Appendix. The Fowler law for internal photoemission and its thermal correction

A.1 Conventions and premises

In internal photoemission a photon absorbed in a metal lifts a carrier over the barrier into an adjoining semiconductor. The yield Y is the number of carriers that enter the semiconductor per photon absorbed in the metal. It is derived here as a function of the photon energy hν and the temperature T.

The carrier is an electron for an n-type semiconductor and a hole for a p-type one. Its energy ε is measured from the Fermi level of the metal, upward in the electron band diagram for electrons and downward for holes. With k the Boltzmann constant, an electron state is occupied with probability

f(ε) = 1/[1 + exp(ε/kT)].  (1)

Since 1 − f(−ε) = f(ε), the same function gives the occupation by holes in terms of the hole energy, and one derivation serves both carriers. The barrier height qφ, with q the positive elementary charge, is the energy from the Fermi level to the top of the barrier at the applied bias. The excess photon energy and its reduced form are

Δ = hν − qφ,  μ = Δ/kT.  (2)

The premises are the following.

(i) The carriers in the metal occupy one isotropic parabolic band of mass m. Their kinetic energy is p²/2m = E_F + ε, where p is the momentum and E_F the Fermi energy, so the density of states is proportional to √(E_F + ε). For hole emission this band is taken to be hole-like, and E_F is the Fermi energy of the holes.

(ii) The light is weak enough to leave the occupations at their values (1). Each absorbed photon raises one carrier by hν. The transition probability is the same for all pairs of states separated by hν, with no selection rule on momentum.

(iii) The interface is a plane with normal z. An excited carrier escapes if it moves toward the interface with a normal energy p_z²/2m above E_F + qφ, and is lost otherwise. There is no scattering on the way, no tunnelling and no second attempt. The semiconductor absorbs no light and collects each carrier that enters it.

(iv) The band is wide: hν, qφ and kT are all much smaller than E_F.

(v) Both qφ and hν are much larger than kT.

A.2 Distribution of the excited carriers

A transition from ε − hν to ε requires an occupied initial state and an empty final state, which gives the factor f(ε − hν)[1 − f(ε)]. Stimulated emission between the same states has the factor f(ε)[1 − f(ε − hν)]. In the difference the products of the two Fermi functions cancel, and f(ε − hν) − f(ε) remains. By (i) and (ii), the net rate of transitions per unit final energy is this difference times the two densities of states:

G(ε) = K √(E_F + ε) √(E_F + ε − hν) [f(ε − hν) − f(ε)].  (3)

The factor K contains the light intensity and the transition probability and does not depend on ε. The initial state must lie in the band, so ε > hν − E_F. The integral of G over this range is the rate at which photons are absorbed.

A.3 Escape probability

By (ii), all final states of a given energy are filled at the same rate, so the excited carriers are distributed isotropically. A carrier moving at an angle θ to the normal that points into the semiconductor has the normal energy (E_F + ε) cos²θ. By (iii) it escapes if θ < θ_c, where cos²θ_c = (E_F + qφ)/(E_F + ε). This cone exists for ε > qφ. Its share of the full solid angle is the integral of ½ sin θ from 0 to θ_c, so the escape probability is

P(ε) = ½ (1 − cos θ_c) = ½ {1 − √[(E_F + qφ)/(E_F + ε)]}  (4)

for ε > qφ, and zero below. The yield is the escape rate divided by the absorption rate:

Y = ∫ G(ε) P(ε) dε / ∫ G(ε) dε.  (5)

The upper integral runs from qφ to ∞ and the lower one from hν − E_F to ∞. The factor K cancels. Equation (5) rests on premises (i) to (iii).

A.4 Reduction to a single integral

The difference of Fermi functions in (3) falls exponentially, on the scale kT, on both sides of the interval 0 < ε < hν. By (iv), the energies that contribute therefore satisfy |ε| ≪ E_F. To leading order in 1/E_F, the product of the square roots in (3) equals E_F and cancels from (5), and the limit hν − E_F moves to −∞. The square root in (4) can be written as √[1 − (ε − qφ)/(E_F + ε)], and its expansion gives to the same order

P(ε) = (ε − qφ)/(4E_F).  (6)

The denominator of (5) is now the integral of f(ε − hν) − f(ε) over all ε. It vanishes for hν = 0, and its derivative with respect to hν is −∫ f′(ε − hν) dε = f(−∞) − f(∞) = 1. Hence, at any temperature,

∫ [f(ε − hν) − f(ε)] dε = hν.  (7)

In the numerator put ε = qφ + kT t. Then f(ε − hν) = 1/[1 + exp(t − μ)], and f(ε) has the same form with −qφ/kT in place of μ. Both terms are expressed by the Fowler function

F(μ) = ∫₀^∞ t dt/[1 + exp(t − μ)].  (8)

One factor kT comes from (6) and one from dε, so that

Y = (kT)² [F(μ) − F(−qφ/kT)]/(4E_F hν).  (9)

A.5 Properties of the Fowler function

For μ ≤ 0 and t > 0 the quantity r = exp(μ − t) is below 1, and the Fermi factor in (8) is the geometric series r/(1 + r) = r − r² + r³ − … . The integral of t exp(−nt) from 0 to ∞ is 1/n². Since the sum of 1/n² converges, the series may be integrated term by term:

F(μ) = exp(μ) − exp(2μ)/2² + exp(3μ)/3² − …,  μ ≤ 0.  (10)

At μ = 0 this is the alternating sum of inverse squares, so F(0) = π²/12. The terms alternate and decrease in size, which places F between its first term and the sum of its first two. With exp(2μ) ≤ exp(μ) it follows that

(3/4) exp(μ) < F(μ) < exp(μ),  μ ≤ 0.  (11)

To reach positive μ, differentiate (8). Acting on the Fermi factor, ∂/∂μ equals −∂/∂t. An integration by parts, whose boundary terms vanish, gives for any μ

F′(μ) = ∫₀^∞ dt/[1 + exp(t − μ)] = ln[1 + exp(μ)].  (12)

Thus F is increasing. The derivative of F(μ) + F(−μ) is ln[1 + exp(μ)] − ln[1 + exp(−μ)] = μ. Integration from μ = 0, where the sum equals 2F(0) = π²/6, gives the reflection formula

F(μ) = μ²/2 + π²/6 − F(−μ).  (13)

A.6 The Fowler law

The second term in (9) can now be bounded. For Δ ≥ 0 we have F(μ) ≥ F(0) > 3/4, so by (11) the ratio F(−qφ/kT)/F(μ) is less than (4/3) exp(−qφ/kT). For Δ < 0, (11) applies to both functions and the ratio is less than (4/3) exp(−hν/kT). Premise (v) makes both bounds exponentially small. Dropping the term leaves the Fowler law,

Y = (kT)² F(Δ/kT)/(4E_F hν).  (14)

Far below threshold, (10) reduces it to the exponential tail Y = (kT)² exp(Δ/kT)/(4E_F hν). At threshold it gives Y = π²(kT)²/(48E_F hν). Above threshold, insertion of (13) gives

Y = [Δ² + π²(kT)²/3 − 2(kT)² F(−μ)]/(8E_F hν).

By (11), the last term in the bracket is less than the fraction 2 exp(−μ)/(μ² + π²/3) of the first two. This fraction is 0.81% at Δ = 3kT and decreases as Δ grows. Under premises (i) to (v), and for hν − qφ ≫ kT, the result is therefore

Y = [(hν − qφ)² + π²(kT)²/3]/(8E_F hν).  (15)

At T = 0 it becomes Y = Δ²/(8E_F hν). One power of Δ is the width of the energy range that lies above the barrier, and the other comes from the linear opening of the escape cone in (6). The divisor hν is, by (7), the width of the whole range over which the excited carriers are spread.

A.7 Extrapolation to the barrier

According to (15), the product hνY is quadratic in the photon energy. Define

S = √(8E_F hνY) = √(Δ² + a²),  a = πkT/√3.  (16)

The excess S − Δ = a²/(S + Δ) is positive and less than a²/(2Δ). A plot of √(hνY) against hν is thus nearly straight for Δ ≫ kT, and its asymptote meets the energy axis at qφ.

A straight line through two points of the plot, at excess energies Δ₁ and Δ₂ with ordinates S₁ and S₂, meets the axis at an apparent barrier qφ + δ, where

δ = (Δ₁S₂ − Δ₂S₁)/(S₂ − S₁).  (17)

A constant factor in S cancels, so the extrapolation needs neither E_F nor an absolute calibration of the yield. From (16),

(Δ₁S₂ − Δ₂S₁)(Δ₁S₂ + Δ₂S₁) = a²(Δ₁² − Δ₂²),
(S₂ − S₁)(S₂ + S₁) = Δ₂² − Δ₁².

Dividing the first relation by the second gives the thermal shift

δ_T = −a² (S₁ + S₂)/(Δ₁S₂ + Δ₂S₁).  (18)

It is negative, so the straight line underestimates the barrier. To lowest order in a², each S may be replaced by its Δ:

δ_T ≈ −[π²(kT)²/6] (1/Δ₁ + 1/Δ₂).  (19)

When the two points merge, (18) gives −π²(kT)²/(3Δ) for the tangent at Δ.

The factor hν under the root matters as well. At T = 0, √Y alone is proportional to Δ/√(qφ + Δ), whose logarithmic derivative is (2qφ + Δ)/[2Δ(qφ + Δ)]. The tangent meets the axis at Δ minus the reciprocal of this derivative, which is a shift of −Δ²/(2qφ + Δ). This shift is small compared with Δ when Δ ≪ qφ, but cooling does not remove it.

A.8 First correction for the finite Fermi energy

The error made in using (iv) follows from carrying (5) one order further at T = 0. The difference of Fermi functions is then 1 for 0 < ε < hν and zero elsewhere. With u = ε − qφ, the integrand of the numerator, divided by K, is

½ √(E_F + u − Δ) [√(E_F + qφ + u) − √(E_F + qφ)] = (u/4) [1 + (u − 2hν)/(4E_F) + …].

Its integral from u = 0 to Δ is (Δ²/8)[1 + (Δ/3 − hν)/(2E_F)]. In the denominator the product of the roots is E_F + ε − hν/2 + …, and the term ε − hν/2 integrates to zero between 0 and hν. With hν = qφ + Δ, to first order in 1/E_F,

Y = [Δ²/(8E_F hν)] [1 − qφ/(2E_F) − Δ/(3E_F)].  (20)

The term in qφ rescales the yield and leaves the intercept unchanged. The term in Δ makes S proportional to Δ − Δ²/(6E_F), and (17) then gives, to first order, the shift

δ_F = −Δ₁Δ₂/(6E_F).  (21)

To first order in both small quantities, δ_T and δ_F add.

A.9 Numerical illustration: a PtSi/p-Si infrared detector

Consider hole emission from a PtSi film into p-type silicon at T = 80 K. The film is represented by the band of premise (i), with an assumed Fermi energy E_F = 5 eV and an assumed barrier qφ = 0.22 eV. The results below are those of this model and are not measured properties of PtSi. The silicon is taken as transparent, as in (iii); the photon energies used are less than half its compiled band gap of 1.12 eV at 300 K (Wing 2021).

These inputs give kT = 6.89 meV and a = 12.5 meV. The threshold wavelength hc/(qφ), with c the speed of light, is 5.64 μm. The term dropped from (9) is less than the fraction 3.4 × 10⁻¹³ of the yield at each photon energy in the table. The table compares the numerical integration of (5) with the Fowler law (14), its quadratic form (15) above threshold, and the T = 0 limit of (14).

hν (eV) | Y from (5) | Y from (14) | Y from (15) | Y at T = 0
0.20 | 6.32 × 10⁻⁷ | 6.44 × 10⁻⁷ | – | 0
0.22 | 8.70 × 10⁻⁶ | 8.88 × 10⁻⁶ | – | 0
0.24 | 5.62 × 10⁻⁵ | 5.74 × 10⁻⁵ | 5.80 × 10⁻⁵ | 4.17 × 10⁻⁵
0.27 | 2.40 × 10⁻⁴ | 2.46 × 10⁻⁴ | 2.46 × 10⁻⁴ | 2.31 × 10⁻⁴
0.37 | 0.00148 | 0.00153 | 0.00153 | 0.00152

The thermal term in (15) raises the yield above its T = 0 value by the fraction a²/Δ², which is 39% at 0.24 eV and 0.69% at 0.37 eV. At the latter energy the integral (5) lies 3.0% below (14), against the first-order estimate of 3.2% from (20).

Now treat the yields from (5) at 0.27 eV and 0.37 eV as readings. The straight line through the two values of √(hνY) meets the axis at 217.7 meV, which is 2.32 meV below the assumed barrier. Equation (18) attributes 2.07 meV of this to temperature, and (21) attributes 0.25 meV to the finite Fermi energy. A line through the two values of √Y would give 202.7 meV, an error more than five times as large.

The quantity S = √(8E_F hνY) is plotted against hν from the Fowler law (14) at 80 K and at 160 K, with E_F = 5 eV and qφ = 0.22 eV; the points are the first four tabulated yields from (5). Both curves approach the line S = Δ, which crosses zero at the barrier, and bend away from it into a thermal tail near and below threshold. Their excess over this line shrinks as hν rises and grows with temperature, so a straight line through two points of either curve reaches zero below qφ.

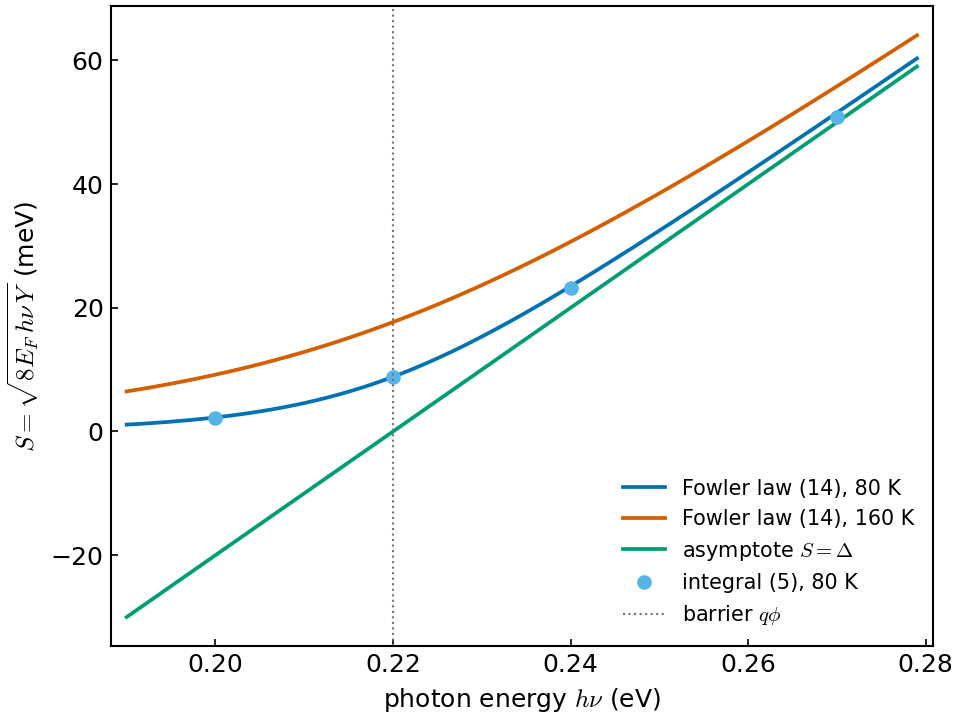

Finally, evaluate (19) with Δ₁ and Δ₂ measured from the apparent barrier of the √(hνY) plot, so that the correction requires no prior knowledge of qφ. Subtracting this δ_T from the apparent barrier gives 219.7 meV, within half a millielectronvolt of the assumed 220.0 meV.